# Why does a neutral magnetic moment gain a phase from a line charge that exerts no force on it?

**Question**

A neutral particle with a magnetic moment goes round a long straight line of charge $\lambda$ per unit length, with its moment parallel to the line. The Aharonov–Casher result says that it feels no force and still gains a phase, which depends on neither the shape of the path nor the speed. How can I derive this in two independent ways, with the signs fixed, and what does each way assume?

I also want to apply it to a nitrogen-vacancy centre carried round the line by a rotating diamond. The diamond divides the electric field at the centre by its dielectric constant. Is the phase divided by the same number?

**Answer**

## Conventions and result

I use SI units, with $\varepsilon_0\mu_0c^2=1$. The line charge is at rest on the $z$ axis, and $r,\theta$ are polar coordinates in the $xy$ plane, with $\theta$ increasing counterclockwise as seen from positive $z$. In vacuum the laboratory magnetic field is zero and the electric field is

$$\mathbf E=\frac{\lambda}{2\pi\varepsilon_0 r}\,\hat{\mathbf r}. \tag{1}$$

The particle moves in the $xy$ plane and is kept away from the line. Its moment in its rest frame is $\boldsymbol\mu=\mu_z\hat{\mathbf z}$, where $\mu_z$ can have either sign. A phase $\varphi$ means that the amplitude is multiplied by $e^{i\varphi}$ relative to its value at $\lambda=0$.

For a loop that winds $n$ times counterclockwise round the line, both routes give

$$\varphi=\frac{1}{\hbar c^2}\oint(\boldsymbol\mu\times\mathbf E)\cdot d\mathbf l=n\Phi,\qquad \Phi=\frac{\mu_z\lambda}{\varepsilon_0\hbar c^2}=\frac{\mu_0\mu_z\lambda}{\hbar}. \tag{2}$$

## Route 1: the rest-frame field and the action

### The coupling

Take a point particle of mass $m$ with no charge and no electric dipole moment in its rest frame. In the magnetic field $\mathbf B'$ of its instantaneous rest frame it has the energy $-\boldsymbol\mu\cdot\mathbf B'$. When the laboratory magnetic field is zero, the Lorentz transformation of the fields gives

$$\mathbf B'=-\gamma_v\,\frac{\mathbf v\times\mathbf E}{c^2},\qquad \gamma_v=\frac{1}{\sqrt{1-v^2/c^2}}. \tag{3}$$

A rest-frame energy contributes to the action with a minus sign, integrated over the proper time $d\tau=dt/\gamma_v$. Therefore

$$S_{\rm int}=\int\boldsymbol\mu\cdot\mathbf B'\,d\tau=-\frac{1}{c^2}\int\boldsymbol\mu\cdot(\mathbf v\times\mathbf E)\,dt. \tag{4}$$

The two factors $\gamma_v$ have cancelled, so no expansion in $v/c$ has been made. The triple product obeys $-\boldsymbol\mu\cdot(\mathbf v\times\mathbf E)=\mathbf v\cdot(\boldsymbol\mu\times\mathbf E)$, and adding the Lagrangian of a free point mass gives

$$L=-\frac{mc^2}{\gamma_v}+\mathbf v\cdot\mathbf A,\qquad \mathbf A=\frac{\boldsymbol\mu\times\mathbf E}{c^2}. \tag{5}$$

The vector $\mathbf A$ has the dimension of a momentum.

### No torque and no force

Both $\mathbf v$ and $\mathbf E$ lie in the plane, so $\mathbf B'$ points along $z$. The torque $\boldsymbol\mu\times\mathbf B'$ vanishes, and it is consistent to hold $\boldsymbol\mu$ constant in (5).

The canonical momentum is $\mathbf p=\gamma_vm\mathbf v+\mathbf A$. Along the path a static $\mathbf A$ changes at the rate $(\mathbf v\cdot\nabla)\mathbf A$, so the Euler–Lagrange equation reads

$$\frac{d}{dt}(\gamma_vm\mathbf v)=\nabla(\mathbf v\cdot\mathbf A)-(\mathbf v\cdot\nabla)\mathbf A=\mathbf v\times(\nabla\times\mathbf A).$$

For a constant moment,

$$\nabla\times\mathbf A=\frac{\boldsymbol\mu\,(\nabla\cdot\mathbf E)-(\boldsymbol\mu\cdot\nabla)\mathbf E}{c^2}. \tag{6}$$

The first term vanishes away from the charge, by Gauss's law. The second vanishes because $\boldsymbol\mu$ points along $z$ and the field does not depend on $z$. The force is therefore zero at every point the particle can reach, whatever its velocity.

### The phase

In Feynman's sum over paths, each path has the amplitude $e^{iS/\hbar}$. Since $\mathbf v\,dt=d\mathbf l$, the interaction contributes the phase

$$\frac{S_{\rm int}}{\hbar}=\frac{1}{\hbar}\int\mathbf A\cdot d\mathbf l=\frac{1}{\hbar c^2}\int(\boldsymbol\mu\times\mathbf E)\cdot d\mathbf l.$$

Time has dropped out, so the phase does not depend on how fast the path is traversed. For a closed path this is the loop integral in (2).

Now insert (1). With $\hat{\mathbf z}\times\hat{\mathbf r}=\hat{\boldsymbol\theta}$ and $\hat{\boldsymbol\theta}\cdot d\mathbf l=r\,d\theta$, the radius cancels:

$$\frac{\mathbf A\cdot d\mathbf l}{\hbar}=\frac{\mu_z\lambda}{2\pi\varepsilon_0\hbar c^2}\,d\theta=\frac{\Phi}{2\pi}\,d\theta. \tag{7}$$

The phase is fixed by the total angle swept out. A closed loop sweeps out $2\pi n$ and gains $n\Phi$, which proves (2).

To see how it enters a probability, fix a source and a detector. Every path between them sweeps out an angle $\theta_0+2\pi n$, with a common $\theta_0$. Let $K_n$ be the sum over the paths of class $n$ at $\lambda=0$. The phase (7) is the same for all paths of a class, so the full amplitude is

$$K=e^{i\Phi\theta_0/2\pi}\sum_n K_n\,e^{in\Phi}.$$

If an interferometer admits the two classes $n=0$ and $n=1$, and $\delta$ is the phase of $K_1/K_0$, then

$$|K|^2=|K_0|^2+|K_1|^2+2|K_0||K_1|\cos(\delta+\Phi).$$

The fringes shift by $\Phi$, while the weight of each arm stays the same.

## Route 2: the Dirac equation

### The Hamiltonian

Take a neutral spin-$\tfrac12$ particle that obeys the Dirac equation with a Pauli term of constant strength $\mu$:

$$\left(i\hbar\gamma^\nu\partial_\nu-mc-\frac{\mu}{2c}\,\sigma^{\nu\eta}F_{\nu\eta}\right)\psi=0.$$

The metric is $(+,-,-,-)$, the field tensor has $F_{0i}=E_i/c$ and $F_{ij}=-\epsilon_{ijk}B_k$, and $\sigma^{\nu\eta}=\tfrac i2[\gamma^\nu,\gamma^\eta]$. In the Dirac representation, $\gamma^0=\beta$ and $\gamma^i=\beta\alpha_i$, with

$$\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\quad \boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix},$$

where $\boldsymbol\sigma$ are the Pauli matrices. Then $\sigma^{0i}=i\alpha_i$ and $\sigma^{ij}=\epsilon_{ijk}\Sigma_k$. Multiplying the equation by $c\beta$ gives $i\hbar\,\partial_t\psi=H\psi$, with $\mathbf p=-i\hbar\nabla$ and

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+\frac{i\mu}{c}\,\beta\,\boldsymbol\alpha\cdot\mathbf E-\mu\,\beta\,\boldsymbol\Sigma\cdot\mathbf B. \tag{8}$$

On the upper components the last term is $-\mu\,\boldsymbol\sigma\cdot\mathbf B$, which identifies $\mu\boldsymbol\sigma$ as the magnetic moment.

### Reduction to two components

Set $\mathbf B=0$ and write $\mathbf a=\mu\mathbf E/c^2$. For a state of positive energy $\mathcal E$ with upper spinor $u$ and lower spinor $w$, equation (8) gives

$$\begin{aligned}(\mathcal E-mc^2)\,u&=c\,\boldsymbol\sigma\cdot(\mathbf p+i\mathbf a)\,w,\\ (\mathcal E+mc^2)\,w&=c\,\boldsymbol\sigma\cdot(\mathbf p-i\mathbf a)\,u.\end{aligned} \tag{9}$$

A neutral particle has no electrostatic potential energy, so $\mathcal E+mc^2$ is a constant and $w$ can be eliminated without an expansion. Use the identity

$$(\boldsymbol\sigma\cdot\mathbf X)(\boldsymbol\sigma\cdot\mathbf Y)=\mathbf X\cdot\mathbf Y+i\boldsymbol\sigma\cdot(\mathbf X\times\mathbf Y)$$

with $\mathbf X=\mathbf p+i\mathbf a$ and $\mathbf Y=\mathbf p-i\mathbf a$. The scalar product is $p^2+a^2-\hbar\nabla\cdot\mathbf a$. The vector product is $2i\,\mathbf a\times\mathbf p$, because a static electric field has no curl. With $\hbar^2k^2=(\mathcal E^2-m^2c^4)/c^2$, the result is

$$\left[p^2+a^2-\hbar\nabla\cdot\mathbf a-2\,\boldsymbol\sigma\cdot(\mathbf a\times\mathbf p)\right]u=\hbar^2k^2u. \tag{10}$$

At low speed $\hbar^2k^2/2m$ tends to the kinetic energy $\mathcal E-mc^2$. Dividing (10) by $2m$ thus identifies the spin-orbit operator

$$H_{\rm SO}=-\frac{\mu}{mc^2}\,\boldsymbol\sigma\cdot(\mathbf E\times\mathbf p).$$

The following steps use (9) and (10) as they stand, without the low-speed limit.

### The line charge shifts the angular momentum

For the field (1),

$$\mathbf a=\frac{\hbar\kappa}{r}\,\hat{\mathbf r},\qquad \kappa=\frac{\mu\lambda}{2\pi\varepsilon_0\hbar c^2}.$$

Take states that do not depend on $z$. For $r>0$ the divergence of $\mathbf a$ vanishes, and $\mathbf a\times\mathbf p=\hat{\mathbf z}\,(\hbar^2\kappa/r^2)(-i\partial_\theta)$. The operator in (10) then commutes with $\sigma_z$, so we can choose $\sigma_zu=su$ with $s=\pm1$. The moment of this state is $\mu_z=s\mu$.

The centrifugal term, the spin-orbit term and $a^2$ combine into a square:

$$\left[-\partial_r^2-\frac1r\,\partial_r+\frac{(-i\partial_\theta-s\kappa)^2}{r^2}\right]u=k^2u. \tag{11}$$

Single-valued solutions are $e^{i\ell\theta}$, with integer $\ell$, times Bessel functions of $kr$ of order $|\ell-s\kappa|$. The whole effect of the field is to replace $\ell$ by $\ell-s\kappa$, by the same shift at every energy.

### Removing the field locally

Equation (11) becomes the free equation for $u_0$ if $u=e^{is\kappa\theta}u_0$. The same factor works for the full four-component spinor. Since $\hbar\kappa\nabla\theta=\hat{\mathbf z}\times\mathbf a$,

$$\mathbf p\,e^{is\kappa\theta}=e^{is\kappa\theta}\,(\mathbf p+s\,\hat{\mathbf z}\times\mathbf a).$$

For a vector $\mathbf a$ in the plane, the products of Pauli matrices give

$$\boldsymbol\sigma\cdot(\hat{\mathbf z}\times\mathbf a)\,\sigma_z=i\,\boldsymbol\sigma\cdot\mathbf a.$$

The operators in (9) are built from $\sigma_x$ and $\sigma_y$, which reverse $\sigma_z$, so $\sigma_zw=-sw$. The extra term $s\,\boldsymbol\sigma\cdot(\hat{\mathbf z}\times\mathbf a)$ therefore acts as $+i\boldsymbol\sigma\cdot\mathbf a$ on the upper spinor and as $-i\boldsymbol\sigma\cdot\mathbf a$ on the lower one. In both lines of (9) it cancels the field term. With $H_0$ the free Dirac Hamiltonian,

$$H\,e^{is\kappa\theta}\psi_0=e^{is\kappa\theta}H_0\psi_0\qquad\text{for}\quad\beta\Sigma_z\psi_0=s\psi_0. \tag{12}$$

This holds in any simply connected region that excludes the line, since $\theta$ is single-valued there. The energy does not appear in (12), so it holds for wave packets too. It also survives the addition of a spin-independent guiding potential to $H$ and $H_0$, because such a potential commutes with the phase factor.

The density $\psi^\dagger\psi$ and the current $c\,\psi^\dagger\boldsymbol\alpha\psi$ are unchanged by that factor. A packet confined to such a region moves as it would at $\lambda=0$, which is the wave statement that no force acts.

### The phase

Split a packet at $\theta=0$ and guide the two parts round opposite sides of the line, each within its own simply connected region. At the meeting point, $\theta$ has reached $+\pi$ on one branch and $-\pi$ on the other. If $\psi_+$ and $\psi_-$ are the two packets at $\lambda=0$, then (12) gives

$$\psi=e^{i\pi s\kappa}\psi_++e^{-i\pi s\kappa}\psi_-.$$

Going out along the first branch and back along the second is one counterclockwise turn. The relative phase is

$$2\pi s\kappa=\frac{s\mu\lambda}{\varepsilon_0\hbar c^2}=\Phi,$$

in agreement with (2) in size and sign.

For any other static field that lies in the plane and does not depend on $z$, replace $s\kappa\theta$ by a function $\chi$ with $\hbar\nabla\chi=s\,\hat{\mathbf z}\times\mathbf a$. Such a function exists locally wherever $\nabla\cdot\mathbf E=0$, and the cancellation leading to (12) is unchanged. The change of $\chi$ round a loop is the loop integral in (2).

## What each route assumes

**Both routes** take a static, classical electric field that does not depend on $z$, no laboratory magnetic field, motion in the plane, a moment along $z$, and a particle that stays outside the charge. Equation (6) shows what the geometry is for. Charge on the path makes the first term nonzero, and a component of the moment in the plane makes the second term nonzero. In either case $\mathbf A$ acquires a curl and the proof of zero force fails.

**Route 1** adds three premises:

- The particle couples through $-\boldsymbol\mu\cdot\mathbf B'$ in its instantaneous rest frame, with no dependence of this coupling on its acceleration.
- The component $\mu_z$ has a definite, constant value.
- A path has the amplitude $e^{iS/\hbar}$.

It uses no value of the spin and no model of the particle's interior. Its statement about the force uses the action of a point mass. Its statement about the phase needs less: the rest of the action may be anything that does not depend on $\lambda$, so the particle may be carried along a prescribed path.

**Route 2** adds three different premises:

- The particle has spin $\tfrac12$ and obeys the one-particle equation (8) with constant $\mu$.
- Its state does not depend on $z$ and is an eigenstate of $\beta\Sigma_z$.
- Each branch of the interferometer stays in a simply connected region that excludes the line.

It uses no trajectory, no transformation to a rest frame and no sum over paths. The spin-orbit operator and the conservation of the spin label $s$ come out of the wave equation.

The two descriptions can be compared term by term. The Lagrangian (5) gives the energy relation $(\mathcal E^2-m^2c^4)/c^2=(\mathbf p-\mathbf A)^2$. With $\mathbf A=s\,\hat{\mathbf z}\times\mathbf a$, the operator in (10) for motion in the plane is $(\mathbf p-\mathbf A)^2-\hbar\nabla\cdot\mathbf a$. They differ by the last term, which is proportional to the charge density and vanishes where the particle moves.

## The centre in a rotating diamond

Model the nitrogen-vacancy centre as a localized spin with assumed spin quantum number 1, an assumed $g$ factor of 2, and its axis along $z$. Its states $m_s=0,\pm1$ have $\mu_z=-g\mu_Bm_s$, where $\mu_B$ is the Bohr magneton. Assume that it responds to the macroscopic field $\mathbf B'$, and that every other spin-dependent term in its Hamiltonian commutes with the spin component along $z$ and does not depend on $\lambda$.

All three states follow the same path. Spin-independent terms, including the energy of any charge on the centre, then cancel from their relative phases. A spin 1 on a prescribed path falls under route 1.

Model the diamond as an infinitely long tube, coaxial with the line, made of a linear, isotropic, nonmagnetic insulator of dielectric constant $\varepsilon$. It carries no free charge and rotates counterclockwise at angular velocity $\Omega$. Work to first order in $\Omega r/c$. The moving dielectric produces a laboratory magnetic field, so (3) is replaced by

$$\mathbf B'=\mathbf B-\frac{\mathbf v\times\mathbf E}{c^2}.$$

**The motional term.** In the wall, $E=\lambda/(2\pi\varepsilon_0\varepsilon r)$ and $\mathbf v=\Omega r\,\hat{\boldsymbol\theta}$. Hence

$$-\frac{\mathbf v\times\mathbf E}{c^2}=\frac{\mu_0\lambda\Omega}{2\pi}\,\frac1\varepsilon\,\hat{\mathbf z}.$$

**The field of the bound charge.** The polarization $\varepsilon_0(\varepsilon-1)\mathbf E$ has no divergence in the wall. It leaves a charge $\lambda_b=(1-1/\varepsilon)\lambda$ per unit length on the outer surface and $-\lambda_b$ on the inner one. Each rotating surface is a solenoid with current $\pm\lambda_b\Omega/2\pi$ per unit length. By Ampère's law, an infinite solenoid produces $\mu_0$ times this current inside and no field outside. The centre lies inside the outer surface and outside the inner one, so

$$\mathbf B=\frac{\mu_0\lambda\Omega}{2\pi}\left(1-\frac1\varepsilon\right)\hat{\mathbf z}.$$

**The sum.** The dielectric constant cancels, leaving $B'_z=\mu_0\lambda\Omega/2\pi$ at every radius in the wall. One turn lasts $2\pi/\Omega$, and the first form of (4) gives

$$\varphi=\frac{\mu_zB'_z}{\hbar}\,\frac{2\pi}{\Omega}=\frac{\mu_0\mu_z\lambda}{\hbar}=\Phi. \tag{13}$$

For numbers, take $\lambda$ = 1.0 × 10⁻⁶ C/m, a tube with radii 1 mm and 3 mm, a centre at $r$ = 2 mm, and a rotation frequency of 1000 Hz. For diamond, $\varepsilon$ = 5.7 at 300 K (compiled value, Ioffe Institute). The centre moves at 12.6 m/s, so $v/c$ = 4.2 × 10⁻⁸, in a field of 1.58 × 10⁶ V/m. The table gives the model's phase for $m_s=-1$ relative to $m_s=0$.

| Contribution | Share | Part of $B'_z$ (T) | Phase per turn (rad) |
|---|---|---|---|
| Motion through the screened electric field | 0.175 | 2.20 × 10⁻¹⁰ | 0.0388 |
| Rotating bound charge | 0.825 | 1.04 × 10⁻⁹ | 0.182 |
| Sum | 1 | 1.26 × 10⁻⁹ | 0.221 |

The relative phase advances at a rate corresponding to a frequency shift of 35.2 Hz. Prepare an equal superposition of the two states and let it make $N$ = 10 turns, so that $N\Phi$ = 2.21 rad. Once the phase of a run at $\lambda=0$ has been removed, the probability of finding the initial superposition is $\cos^2(N\Phi/2)$ = 0.202.

In this model the phase is not divided by the dielectric constant. The screened electric field supplies $\Phi/\varepsilon$, and the magnetic field of the rotating bound charge supplies the remaining $(1-1/\varepsilon)\Phi$.

The phase per turn of $m_s=-1$ relative to $m_s=0$ is plotted with its two parts against the dielectric constant of the tube, for $\lambda$ = 1.0 × 10⁻⁶ C/m and $g$ = 2. As $\varepsilon$ grows, the rotating bound charge gains exactly what the motional term loses to screening, so the sum stays at 0.221 rad. The two parts are equal at $\varepsilon=2$, and for diamond, marked at $\varepsilon$ = 5.7, the bound charge supplies most of the phase.

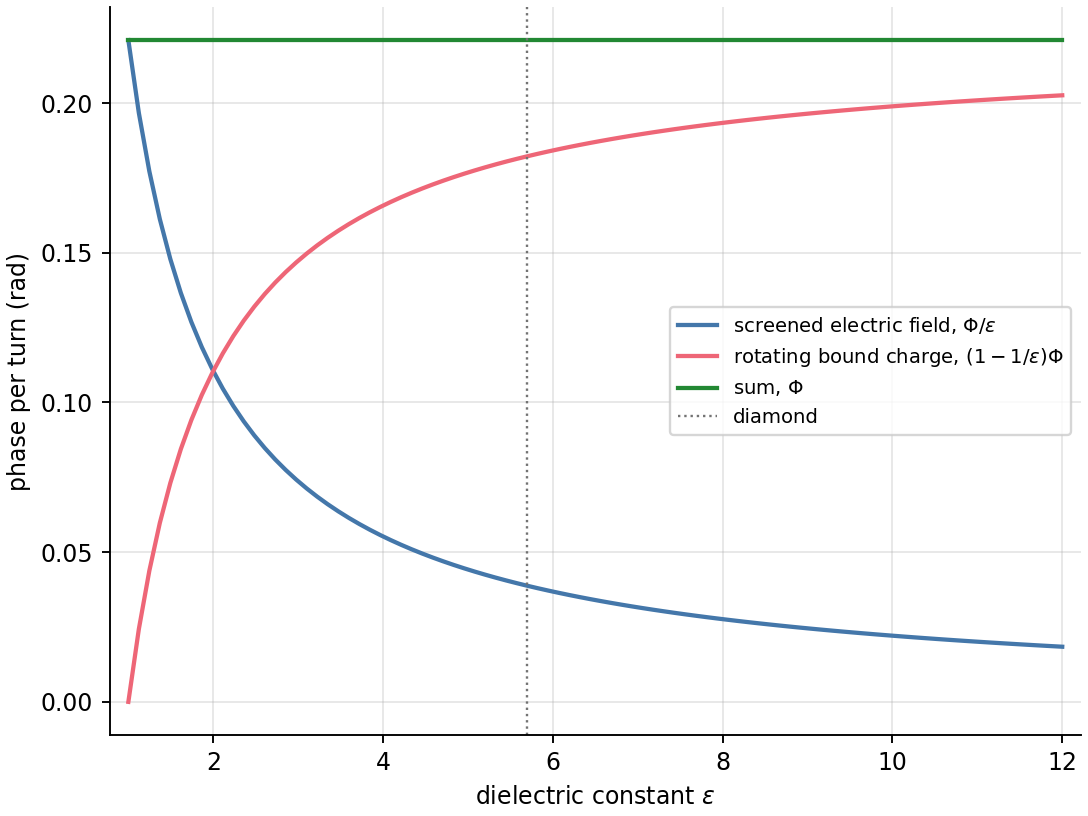

